# Substrate effusivity from the short-delay ratio in time-domain thermoreflectance

## Question

An aluminium film of thickness $h$ = 70 nm covers a thick sapphire substrate. Pump pulses arrive at 80 MHz, and their energy is modulated at 10 MHz. The beams are wide enough for one-dimensional heat flow. Show by two methods that, for slow modulation,

$$
r\equiv\frac{\Delta V_{\rm in}}{|V_{\rm out}|}\;\to\;\frac{t_{\rm rep}\,e\,\sqrt{2\omega_0}}{hC_m},
$$

where $\Delta V_{\rm in}$ is the in-phase jump at zero delay and $V_{\rm out}$ the out-of-phase signal there. Evaluate the ratio and state what each method assumes.

## Conventions

- $t_{\rm rep}$ is the pulse period, $\omega_s=2\pi/t_{\rm rep}$, $\omega_0$ is the angular modulation frequency, and $\varphi=\omega_0t_{\rm rep}$ with $0<\varphi<\pi$.
- $C_m$ is the film's heat capacity per volume and $c=hC_m$ its heat capacity per area. The film temperature is uniform.
- The substrate has conductivity $k$, heat capacity per volume $C_s$, diffusivity $D=k/C_s$ and effusivity $e=\sqrt{kC_s}$.
- Time factors are $e^{+i\omega t}$, and roots have a positive real part. Pulse number $j$ deposits the modulated energy per area $q\,e^{i\omega_0jt_{\rm rep}}$, with $q$ real.
- The film temperature at delay $\tau$ after pulse $j$, divided by $e^{i\omega_0jt_{\rm rep}}$, is $Z(\tau)=V_{\rm in}+iV_{\rm out}$. The real factor between temperature and reflectance cancels in $r$.

## Method A: frequency response and sidebands

**Step 1. Response of the stack.** In the substrate the temperature varies as $e^{i\omega t-x\sqrt{i\omega/D}}$. The flux entering it is therefore $e\sqrt{i\omega}$ times its surface temperature. With an interface resistance $R$ in series, the film sees the impedance

$$
Z_s=R+\frac1{e\sqrt{i\omega}} ,
$$

and its temperature per absorbed flux is

$$
H(\omega)=\frac{1}{i\omega c+1/Z_s}.
$$

**Step 2. Pulse train.** The modulated train has the Fourier series

$$
q\,e^{i\omega_0t}\sum_j\delta(t-jt_{\rm rep})=\frac q{t_{\rm rep}}\sum_m e^{i\omega_mt},\qquad \omega_m=\omega_0+m\omega_s .
$$

Sampling at delay $\tau$ gives

$$
Z(\tau)=\frac q{t_{\rm rep}}\sum_{m=-\infty}^{\infty}H(\omega_m)\,e^{i\omega_m\tau}.
$$

**Step 3. Jump.** At high frequency $H=1/(i\omega c)+O(|\omega|^{-3/2})$. The remainder gives an absolutely convergent, continuous series. Replacing $\omega_m$ by $m\omega_s$ in the first term changes $Z$ by a function that is continuous at $\tau=0$. The part discontinuous at $\tau=0$ is

$$
\frac{2q}{t_{\rm rep}\,c\,\omega_s}\sum_{m\ge1}\frac{\sin(m\omega_s\tau)}m .
$$

This sine series equals $(\pi-\omega_s\tau)/2$ for $0<\omega_s\tau<2\pi$ and is odd, so it jumps by $\pi$ at $\tau=0$. Since $\omega_st_{\rm rep}=2\pi$,

$$
\Delta V_{\rm in}=\frac qc .
$$

The jump is real, so $V_{\rm out}$ is continuous at $\tau=0$ and equals the symmetric sum there.

**Step 4. Out-of-phase signal.** Because $H(-\omega)=H(\omega)^*$, the sidebands $\pm m$ contribute

$$
\operatorname{Im}H(m\omega_s+\omega_0)-\operatorname{Im}H(m\omega_s-\omega_0).
$$

Since $dH/d\omega=O(\omega^{-2})$ at high frequency, these differences sum to $O(\omega_0)$ at fixed $t_{\rm rep}$ and fixed stack. The term $m=0$ is expanded in $c$:

$$
H(\omega_0)=Z_s-i\omega_0c\,Z_s^2+\dots
$$

The resistance $R$ is real and drops out of $\operatorname{Im}Z_s$. Using $1/\sqrt i=(1-i)/\sqrt2$,

$$
-\operatorname{Im}H(\omega_0)=\frac1{e\sqrt{2\omega_0}}\,(1+\delta+\dots),\qquad
\delta=\frac{c\sqrt{\omega_0}}e\left(2\rho+\sqrt2\,\rho^2\right),\quad \rho=Re\sqrt{\omega_0}.
$$

As $\omega_0\to0$ the leading term grows as $\omega_0^{-1/2}$, while the corrections and the sideband sum vanish. Hence

$$
|V_{\rm out}|\to\frac{q}{t_{\rm rep}\,e\sqrt{2\omega_0}},\qquad
r\to\frac{t_{\rm rep}\,e\sqrt{2\omega_0}}{hC_m}.
$$

## Method B: heat left by earlier pulses

**Step 1. One pulse.** Take $R=0$. After a pulse of unit energy per area, the substrate temperature obeys $\partial_tT=D\,\partial_x^2T$ with the film balance $c\,\partial_tT=k\,\partial_xT$ at $x=0$. The solution is

$$
T(x,t)=\frac1c\,e^{ax+a^2Dt}\,\operatorname{erfc}\!\left(\frac{x}{2\sqrt{Dt}}+a\sqrt{Dt}\right),\qquad a=\frac{C_s}{c}.
$$

Differentiation confirms the heat equation and gives $\partial_tT=aD\,\partial_xT$ at $x=0$, which is the film balance because $aD=k/c$. As $t\to0$, $T$ vanishes for $x>0$ and equals $1/c$ at $x=0$. With $\tau_f=c^2/e^2=1/(a^2D)$, the film temperature is

$$
g(t)=\frac1c\,e^{t/\tau_f}\operatorname{erfc}\sqrt{t/\tau_f}.
$$

**Step 2. All pulses.** A pulse that arrived $n$ periods earlier carries the relative phase $-n\varphi$, so

$$
Z(0^+)=q\sum_{n\ge0}g(nt_{\rm rep})\,e^{-in\varphi}.
$$

Just before the pulse the term $n=0$ is absent. The jump is therefore $\Delta V_{\rm in}=q\,g(0^+)=q/c$, and

$$
|V_{\rm out}|=q\left|\sum_{n\ge1}g(nt_{\rm rep})\sin n\varphi\right|.
$$

**Step 3. The sum as an integral.** Let

$$
I(s)=\int_0^\infty\frac{e^{-us}}{\sqrt u\,(1+u)}\,du .
$$

Then $I-I'=\sqrt{\pi/s}$, and $I$ vanishes as $s\to\infty$. Integration gives $I(s)=\pi e^s\operatorname{erfc}\sqrt s$, so $g(t)=I(t/\tau_f)/(\pi c)$. The remaining sum over $n$ is

$$
\sum_{n\ge1}e^{-nw}\sin n\varphi=\frac{\sin\varphi}{2(\cosh w-\cos\varphi)} .
$$

Its partial sums are bounded by $e^{-w}/\sin(\varphi/2)$ (Abel's inequality), which permits the exchange of sum and integral. With $\varepsilon=\tau_f/t_{\rm rep}$ and $u=\varepsilon v^2$,

$$
|V_{\rm out}|=\frac{q\sqrt\varepsilon}{\pi c}\,K,\qquad
K=\sin\varphi\int_0^\infty\frac{dv}{(1+\varepsilon v^2)(\cosh v^2-\cos\varphi)} .
$$

Thus $r=\pi/(\sqrt\varepsilon\,K)$ for every $\varphi$ between 0 and $\pi$.

**Step 4. Slow modulation.** Put $v=\sqrt\varphi\,y$. As $\varphi\to0$ at fixed $\varepsilon$,

$$
\sqrt\varphi\,K\to\int_0^\infty\frac{2\,dy}{1+y^4}=\frac{\pi}{\sqrt2}.
$$

The limit may be taken inside the integral, because $\cosh v^2-\cos\varphi\ge\varphi^2(y^4/2+2/\pi^2)$ supplies an integrable bound. Therefore

$$
r\to\sqrt{\frac{2\varphi}{\varepsilon}}=\frac{t_{\rm rep}\,e\sqrt{2\omega_0}}{hC_m},
$$

in agreement with Method A.

## Numerical answer

The sapphire conductivity is 30 W/(m K) at 300 K (compiled value, Toher 2017), used as an isotropic $k$. The model assumes $C_s$ = 3 × 10⁶ J/(m³ K) and $C_m$ = 2.4 × 10⁶ J/(m³ K). These give $e$ = 9490 J m⁻² K⁻¹ s⁻¹ᐟ², $c$ = 0.168 J/(m² K), $\varphi$ = 0.785 and $\varepsilon$ = 0.0251.

For the last row below, an interface conductance $1/R$ = 2 × 10⁸ W/(m² K) is assumed, and the sideband sum of Method A is evaluated with $R$ retained.

| Evaluation | $r$ |
|---|---|
| Slow-modulation formula | 7.91 |
| Integral of Method B, $R=0$ | 9.05 |
| Sideband sum of Method A, assumed $R$ | 8.51 |

The effusivity follows from a measured ratio as $e=r\,hC_m/(t_{\rm rep}\sqrt{2\omega_0})$. Applied to the second row, this inversion returns 1.14 times the model's effusivity. By Step 4 of Method B, this factor tends to 1 as $\varphi\to0$ at fixed $\varepsilon$. Applied to the third row, it returns 1.08 times the model's effusivity.

The ratio $r$ is plotted against the modulation frequency $\omega_0/2\pi$ for $R=0$, with the pulse rate held at 80 MHz, the film thickness at 70 nm and the material parameters at the values above. The slow-modulation formula and the integral of Method B run together at low frequency. Towards higher frequency the integral rises increasingly above the formula, so the inversion overestimates the effusivity more and more.

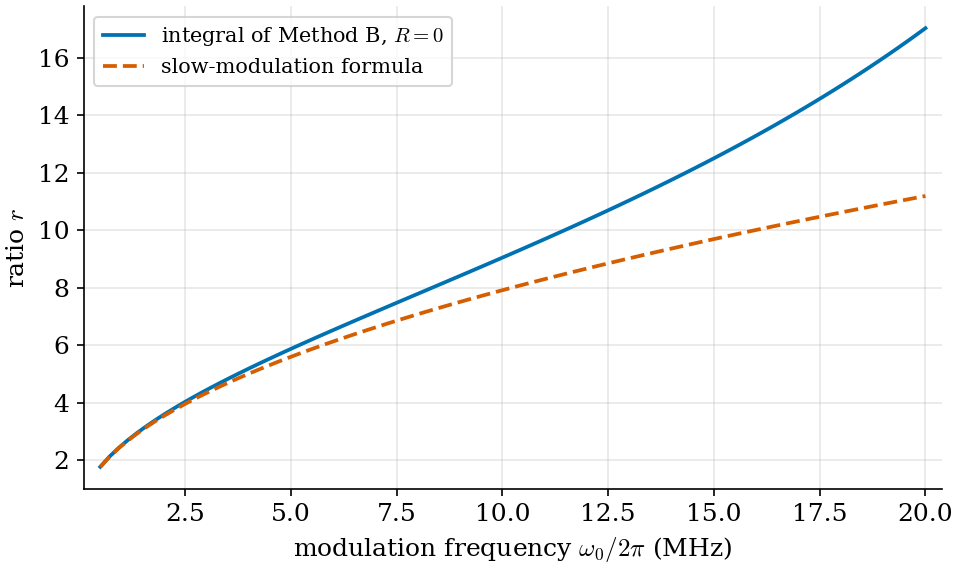

## What each method assumes

**Both methods** assume linear, one-dimensional conduction, a substrate of unlimited depth, a film of uniform temperature, and pulses short enough to act as instantaneous deposits. The jump is read after the film has become uniform and before it has lost appreciable heat, so at delays far below $\tau_f$ when $R=0$. The closed formula is the limit $\omega_0\to0$ at fixed $t_{\rm rep}$ and fixed stack.

**Method A** assumes a periodic steady state and admits a constant interface resistance. To first order in $c$, the interface changes the out-of-phase part of the $m=0$ term by the fraction $\delta$, which is 0.134 for the assumed conductance. A small interface drop, $\rho\ll1$, together with $c\sqrt{\omega_0}/e\ll1$ makes $\delta$ small.

**Method B** assumes perfect thermal contact, $R=0$, and a pulse train that has run long enough for the sum over earlier pulses to converge. It needs no slow modulation until Step 4, so its integral gives $r$ at finite $\varphi$ and $\varepsilon$.